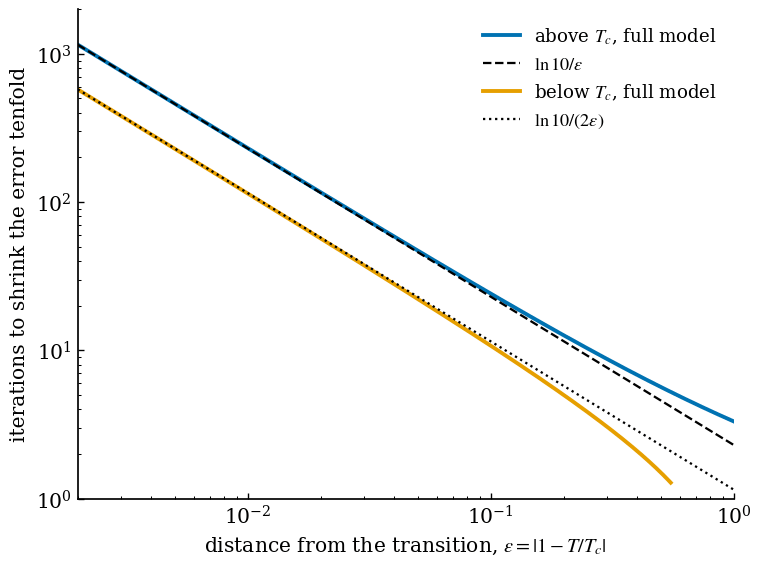

**Proposal.** Hold the model ferrimagnet exactly at its mean-field transition temperature $T_c$, apply a weak uniform field, and calculate how slowly the self-consistent solution converges. The zero-field curves already fix what we should find, including one number with no adjustable parameter.

**What the figure supplies.** The model has two antiparallel sublattices, with spins 1 and 3/2. Their mean spins are inserted into the mean-field equations, replaced by the output, and inserted again. Near the solution, each pass multiplies the error by a factor $\lambda$, so a tenfold reduction takes $N=-\ln 10/\ln\lambda$ passes. These are steps of an algorithm, not a relaxation time of a magnet.

On the left half of the plot, the solid curves run parallel: $N$ grows as $1/\epsilon$ on both sides, but the vertical gap between them stays fixed at a factor of two. That gap carries information about the nonlinearity. Let $u$ be the amplitude of the ordering pattern, the combination of sublattice spins that becomes unstable at $T_c$. Close to $T_c$ and for small $u$, one pass gives

$$u' = (1+\tau)\,u - c\,u^3 + h,$$

where $\tau = 1-T/T_c$, $c>0$ is a constant of the model, and $h$ is proportional to the applied field. The error factor is the slope of this map at its fixed point, $\lambda = 1+\tau-3cu^2$.

- Above $T_c$ with $h=0$: $u=0$, so $1-\lambda=\epsilon$.
- Below $T_c$ with $h=0$: $cu^2=\epsilon$, so $1-\lambda=2\epsilon$.

The cubic term therefore sets the spacing of the two lines, although $c$ itself has dropped out.

**Prediction for the new case.** At $\tau=0$ the fixed point obeys $cu^3=h$, which gives

$$1-\lambda = 3cu^2 = 3c^{1/3}h^{2/3}, \qquad N \propto h^{-2/3}.$$

A field 1000 times weaker should cost 100 times more iterations.

The sharper test compares states of equal order. At the same $u$, $1-\lambda$ is $3cu^2$ at $T_c$ in a field, but $2cu^2$ below $T_c$ without one. The field-held state should thus need two thirds as many iterations as the spontaneously ordered state.

**Plan**

1. **Match the order.** Solve the zero-field equations at $\epsilon=10^{-2}$ below $T_c$ and record the spin of one sublattice. Then set $T=T_c$ and tune the field until that spin has the same value. Read the orange curve at $10^{-2}$ and take two thirds of it: that is the expected $N$, to within small corrections from higher-order terms.

2. **Scan the field.** Find the field that gives $N\approx 50$, then lower it by three successive factors of ten. Each factor should multiply $N$ by about 4.6, ending near 5000. The starting level comes from the orange curve. By the two-thirds rule, a field-held state with $N\approx 50$ is about as ordered as the spontaneous state with $N\approx 75$. There the orange curve still lies within about 1% of its dotted guide, so corrections to the leading law should be small at the start of the scan and shrink as the field falls.

3. **Avoid brute-force iteration.** Locate each solution with a root finder and take $\lambda$ as the largest eigenvalue of the linearised two-sublattice map. Iterate directly at only one or two fields, as a check.

4. **Do not trust a small last step.** In those direct runs, the remaining error is about $1/(1-\lambda)\approx N/\ln 10$ times the latest change. Apply this to the blue curve at the left edge of the plot: the solution is still some 500 times farther away than the last step suggests. Set the stopping tolerance on the estimated error, not on the change.

**Reading the result.** A slope of $-2/3$ in $\log N$ against $\log h$, together with the two-thirds ratio, would confirm that the same cubic map governs both routes to the transition. If $N$ instead levels off at the weakest fields, check the temperature first. A run that misses $T_c$ by a fraction $\epsilon$ must settle onto a zero-field value: the blue curve if it is too hot, the orange if it is too cold. The height of the plateau then gives the size of the miss, once the sign of the temperature error is known.

The calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
